# Remark on the claim that Cochran's formula understates phase concentration for every triplet

Follow one triplet: three reflections whose indices sum to zero, with normalized amplitudes $|E|$ held at 1.2, 1.5 and 1.8 while the structure grows. Its phase $\Phi$ is the sum of the three reflection phases. The calculation assumes equal atoms placed independently at random, without symmetry. The solid curves are von Mises laws matched to the computed mean of $\cos\Phi$, not full distributions.

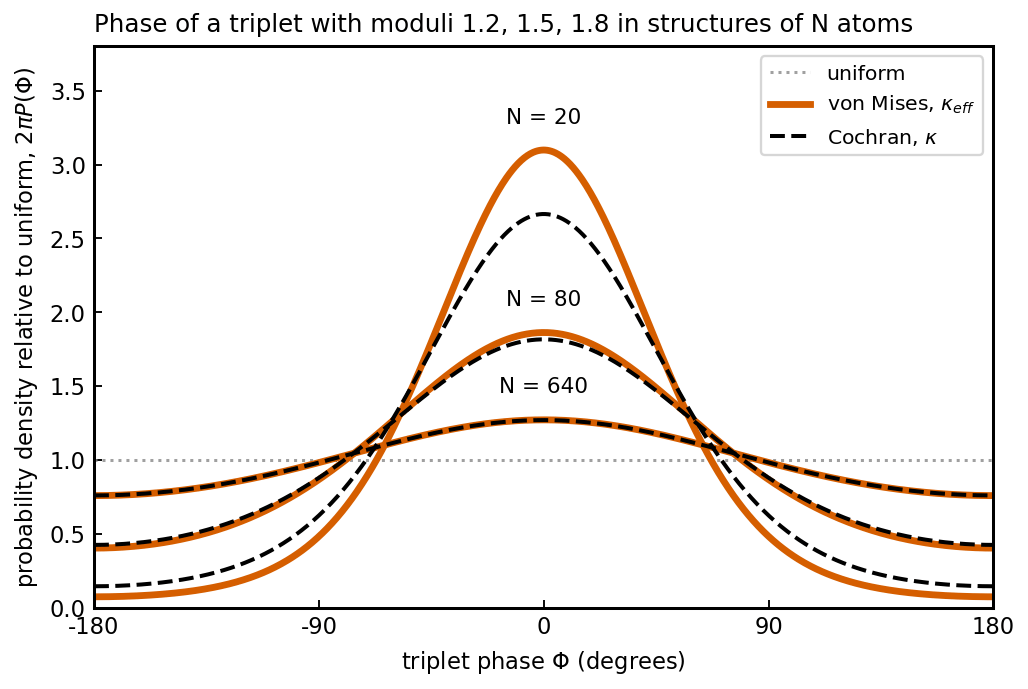

For either curve type, half the logarithm of peak over trough gives the concentration. The dashed curve at $N=20$ yields $\tfrac12\ln(2.67/0.15)\approx1.4$. The same reading on its solid partner shows how much Cochran's formula misses. Follow the pair down to $N=640$ and the disagreement fades along with the phase information itself.

This supports the claim for this triplet only. To first order in $1/N$, the relative correction to Cochran's concentration is $(\sum|E|^2-3)/N$. Here the numerator is $6.93-3=3.93$. For amplitudes 0.5, 0.8 and 1.0 it is $1.89-3=-1.11$, so Cochran's formula then *overstates* the concentration.

Please add the same curves for that weak triplet, and restrict the claim to triplets with $\sum|E|^2>3$ in structures large enough for the first-order correction to dominate.